# Two routes to the current-voltage law of a floating double probe

## The claim and its conventions

**Lecturer:** Two tungsten tips sit in the oxygen plasma of an inductive etcher. A supply joins them, and neither tip nor supply has any other electrical path, so the circuit floats. Tip $k$ has collecting area $A_k$ and surface potential $V_k$ relative to the plasma. The voltage is $V=V_1-V_2$. The current $I$ is positive when conventional current leaves tip 1 for the plasma and returns through tip 2. The electron temperature $T_e$ is in volts, and $q$ is the elementary charge. The claim is

$$I=J\,A_1A_2\,\frac{\exp(V/T_e)-1}{A_1\exp(V/T_e)+A_2}.$$

**Student:** Is $J$ a number of ions per area and time? Then the units fail.

**Lecturer:** $J$ is the electric current density of the positive ions, their charge times their particle flux density. It has the same value at both tips and does not change with tip potential.

**Student:** The supply fixes a voltage between two metals. Why should that equal the difference between the potentials just outside their surfaces?

**Lecturer:** The two differ by the difference of the work functions, divided by $q$. I take the same work function for both tips, so the difference is zero. I also take the following as premises:

- Both tips face plasma of the same density, potential and $T_e$.
- The voltage drop through the plasma and the leads is zero.
- The tips emit no electrons, and no negative ions reach them.

**Student:** Oxygen forms negative ions.

**Lecturer:** That is why the last premise has to be stated. The current balance below contains positive ions and electrons, and nothing else.

## Route A: count the electrons that climb the barrier

**Lecturer:** Let the plasma have electron density $n$ and a Maxwellian velocity distribution. Each sheath is planar and collisionless for electrons. For the velocity component $u$ towards the tip,

$$f(u)=n\sqrt{\frac{m}{2\pi qT_e}}\;\exp\!\left(-\frac{mu^2}{2qT_e}\right),$$

where $m$ is the electron mass. Suppose $V_k\le 0$. An electron reaches the tip if its energy along $u$ is at least the barrier height, $\tfrac12 mu^2\ge -qV_k$. The slowest one that arrives has $u_k=\sqrt{-2qV_k/m}$. The tip absorbs every electron that arrives, so the magnitude of the electron current density is

$$j_k=q\int_{u_k}^{\infty}u f(u)\,du .$$

**Student:** Where does the exponential in the potential come from, if the integral runs over speed?

**Lecturer:** From the lower limit. Since $u\exp(-mu^2/2qT_e)$ is the derivative of $-(qT_e/m)\exp(-mu^2/2qT_e)$, the integral leaves the value of the exponential at $u_k$:

$$j_k=J_r\exp(V_k/T_e),\qquad J_r=qn\sqrt{\frac{qT_e}{2\pi m}} .$$

Electrons arriving at tip 1 carry conventional current out of it, and ions carry current in. With the sign convention above,

$$I=A_1\left[J_r\exp(V_1/T_e)-J\right].$$

**Student:** You don't know $V_1$. The supply sets a difference.

**Lecturer:** The floating condition supplies the missing equation. In steady state the net current from both tips to the plasma vanishes:

$$A_1\left[J_r\exp(V_1/T_e)-J\right]+A_2\left[J_r\exp(V_2/T_e)-J\right]=0 .$$

Put $V_1=V_2+V$ and collect the terms with $V_2$:

$$J_r\exp(V_2/T_e)=\frac{J(A_1+A_2)}{A_1\exp(V/T_e)+A_2}.$$

Multiply by $\exp(V/T_e)$ to get the electron current density at tip 1, and insert it in $I$:

$$I=A_1J\left[\frac{(A_1+A_2)\exp(V/T_e)}{A_1\exp(V/T_e)+A_2}-1\right].$$

Over the common denominator the numerator is

$$(A_1+A_2)\exp(V/T_e)-A_1\exp(V/T_e)-A_2=A_2\left[\exp(V/T_e)-1\right],$$

which gives the claim.

**Student:** You assumed $V_k\le0$ and then solved for the potentials. What if the solution breaks the assumption?

**Lecturer:** We can test it. For finite $V$ the solution gives

$$j_1<\frac{J(A_1+A_2)}{A_1},\qquad j_2<\frac{J(A_1+A_2)}{A_2}.$$

A tip is at or below plasma potential when $j_k\le J_r$. It therefore suffices that

$$\frac{J_r}{J}\ge\frac{A_1+A_2}{\min(A_1,A_2)} .$$

For equal tips the right side is 2.

## Route B: add the sheath resistances and integrate

**Student:** I would like a derivation without the distribution function. Otherwise you will repeat the first one in other letters.

**Lecturer:** Then treat the electrons as an isothermal fluid with scalar pressure $p=qn_eT_e$, where $n_e(x)$ is the local density. Leave inertia and drag out of the momentum balance. The pressure gradient then balances the electric force:

$$qT_e\frac{dn_e}{dx}=qn_e\frac{d\phi}{dx}
\quad\Longrightarrow\quad
d\ln n_e=\frac{d\phi}{T_e}.$$

**Student:** Electrons flow into the metal, so the fluid is not at rest. How do you get a current from a balance of forces?

**Lecturer:** By a separate premise: the electron current density at a surface is $c\,n_s$, where $n_s$ is the density there and $c$ is the same constant for both tips. Its value will not be needed. The fluid far from the tips keeps fixed density and potential, so a change $dV_k$ of surface potential changes $n_s$ by the fraction $dV_k/T_e$. The total electron current $i_k$ to tip $k$ changes by the same fraction:

$$\frac{di_k}{i_k}=\frac{dV_k}{T_e}.$$

Since the ion current is constant, each sheath has the incremental resistance $T_e/i_k$.

**Student:** But $i_1$ and $i_2$ are unknown too.

**Lecturer:** The same current $I$ passes both tips, so both follow from it:

$$i_1=JA_1+I,\qquad i_2=JA_2-I .$$

Hence $di_1=dI$ and $di_2=-dI$. The voltage change is

$$dV=dV_1-dV_2=T_e\left(\frac{1}{JA_1+I}+\frac{1}{JA_2-I}\right)dI .$$

The two incremental resistances are in series, and they add.

**Student:** An equation for the slope leaves a constant free.

**Lecturer:** It is fixed at $V=0$. Both surfaces then have the same potential, hence the same electron current density $j$. The floating condition reads $(j-J)(A_1+A_2)=0$, so $j=J$ and $I=0$. Integrate from there:

$$\frac{V}{T_e}=\ln\frac{A_2\,(JA_1+I)}{A_1\,(JA_2-I)} .$$

**Student:** Can the logarithm fail because its argument turns negative?

**Lecturer:** No. The density $n_s$ is positive, so $i_1$ and $i_2$ are positive, and $-JA_1<I<JA_2$. Exponentiate and clear the fraction:

$$A_2(JA_1+I)=A_1(JA_2-I)\exp(V/T_e).$$

Gather the terms in $I$:

$$I\left[A_1\exp(V/T_e)+A_2\right]=JA_1A_2\left[\exp(V/T_e)-1\right].$$

Division by the bracket gives the claim again.

## What the law says

**Student:** With equal tips I expect a symmetric curve. Show me.

**Lecturer:** Set $A_1=A_2=A$. The area cancels once, and multiplying numerator and denominator by $\exp(-V/2T_e)$ gives

$$I=JA\,\frac{\exp(V/T_e)-1}{\exp(V/T_e)+1}=JA\tanh\frac{V}{2T_e}.$$

This is odd in $V$.

**Student:** And with unequal tips, is the curve steepest at zero voltage?

**Lecturer:** Read the slope from Route B:

$$\frac{dI}{dV}=\frac{(JA_1+I)(JA_2-I)}{T_eJ(A_1+A_2)} .$$

The two factors in the numerator have the constant sum $J(A_1+A_2)$, so their product is largest when they are equal. That happens at

$$I_0=\tfrac12J(A_2-A_1),\qquad V_0=T_e\ln\frac{A_2}{A_1}.$$

For unequal areas the steepest point is therefore away from $V=0$. Measured from it, the law is again a hyperbolic tangent:

$$I=\tfrac12J(A_2-A_1)+\tfrac12J(A_1+A_2)\tanh\frac{V-V_0}{2T_e}.$$

**Student:** Which tip limits the current at large positive $V$?

**Lecturer:** Tip 2, the negative one. As $V\to\infty$ its electron current vanishes and $I\to JA_2$. As $V\to-\infty$, $I\to-JA_1$. Call the magnitudes of these limits $I_2$ and $I_1$. The slope at $V=0$ then gives the temperature without knowledge of the areas:

$$T_e=\frac{I_1I_2}{I_1+I_2}\left(\frac{dI}{dV}\right)_{V=0}^{-1}.$$

## Numbers for a model oxygen plasma

**Student:** Put in numbers, and check the condition on $J_r/J$.

**Lecturer:** Take an assumed $T_e$ of 3 V and an assumed electron density of 10¹¹ cm⁻³. The positive ions are O₂⁺ with mass $M$ = 32 amu. For $J$ I add a model: cold ions fall without collisions through a potential drop $T_e/2$ before they enter the sheath. Energy conservation gives them the speed $\sqrt{qT_e/M}$. The density at the sheath edge, where ions and electrons are equally dense, is $n\exp(-1/2)$ by the electron force balance. Thus

$$J=\exp(-1/2)\,qn\sqrt{\frac{qT_e}{M}},\qquad
\frac{J_r}{J}=\exp(1/2)\sqrt{\frac{M}{2\pi m}} .$$

The model gives $J$ = 29.2 A/m² and $J_r/J$ = 159. That exceeds 2, so equal tips stay below plasma potential at every voltage.

Each equal tip has an area of 4 mm². The saturation current is 0.117 mA, and the slope at $V=0$ is $JA/(2T_e)$ = 0.0195 mA/V. For comparison, replace tip 2 by one of 8 mm². The condition then requires $J_r/J\ge3$, which the model also meets.

The current $I$ is plotted against $V$ for both pairs, with $T_e$ = 3 V, an electron density of 10¹¹ cm⁻³ and a tip 1 of 4 mm² in each. At large negative voltage the curves approach the same limit, set by tip 1, while at large positive voltage the larger tip 2 doubles the limit. The vertical line marks $V_0$ = 2.08 V, where the curve of the unequal pair is steepest.

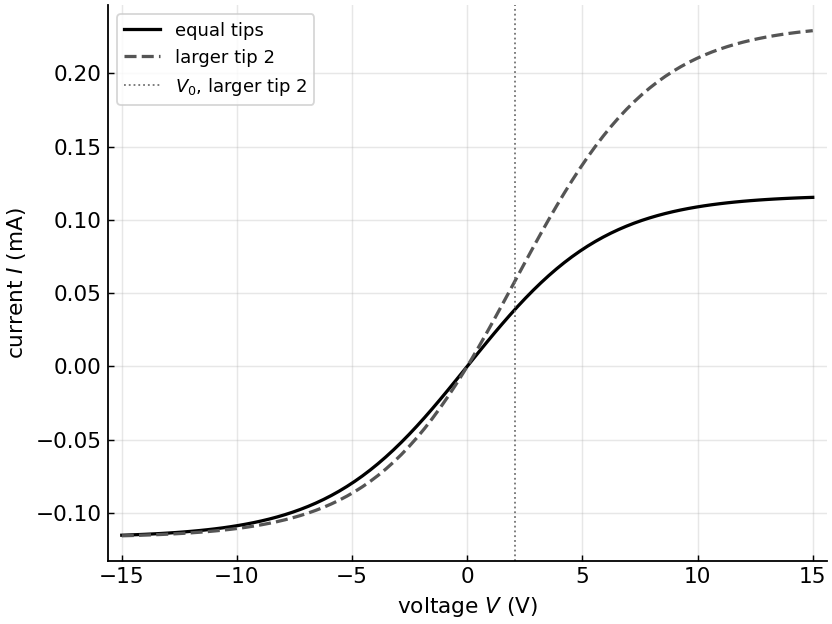

| $V$ (V) | $I$, equal tips (mA) | $I$, larger tip 2 (mA) |
|---:|---:|---:|
| -12 | −0.113 | −0.114 |
| -3 | −0.0540 | −0.0624 |
| 3 | 0.0540 | 0.0851 |
| 12 | 0.113 | 0.221 |

**Student:** At 12 V on the equal pair, does each tip move by half the voltage?

**Lecturer:** No. Route A gives the potentials

$$V_1=T_e\ln\frac{2J\exp(V/T_e)}{J_r[\exp(V/T_e)+1]},\qquad
V_2=T_e\ln\frac{2J}{J_r[\exp(V/T_e)+1]} .$$

At $V=0$ both tips sit at −15.2 V. At 12 V, tip 1 is at −13.2 V and tip 2 at −25.2 V. However large $V$ becomes, tip 1 rises by less than $T_e\ln2$, because $2\exp(V/T_e)/[\exp(V/T_e)+1]<2$. Tip 2 takes up the rest.

## What each route assumes

**Student:** Both routes end at the same formula. Are their premises the same?

**Lecturer:** They share the circuit and the ions. They differ in the premises from which the response of the electron current to potential is derived.

| | Route A | Route B |
|---|---|---|
| Electrons | Maxwellian velocities in the plasma | Isothermal fluid with scalar pressure |
| Sheath | Planar and collisionless for electrons | Force balance without inertia or drag |
| Collection | Every arriving electron is absorbed | Current density $c\,n_s$ with one constant $c$ |
| Potential range | Both tips at or below plasma potential | The fluid premises hold at every surface potential reached |
| Mathematics | Eliminate $V_2$ from the current balance | Integrate series resistances from $I(0)=0$ |

The shared premises are:

- The circuit floats and is in steady state.
- $J$ is equal at the tips and independent of voltage, and the collecting areas are constant.
- The plasma is the same at both tips, with no voltage drop through plasma or leads.
- The tips have equal work functions, emit no electrons and receive no negative ions.

**Student:** So the ion model with the drop $T_e/2$ belongs to neither route?

**Lecturer:** Right. It supplies the numerical value of $J$. Both derivations need the constancy of $J$ and its equality at the two tips. Route A also needs $J$ small enough, compared with $J_r$, to keep both tips at or below plasma potential.

**Student:** And if $J$ grew with the sheath voltage, which step of Route B would I lose?

**Lecturer:** The step $di_1=dI$. From $i_1=JA_1+I$ you would get $di_1=dI+A_1\,dJ_1$, with $J_1$ the ion current density at tip 1, and tip 2 would gain a corresponding term. In Route A, the two ion terms in the current balance would no longer combine into $J(A_1+A_2)$.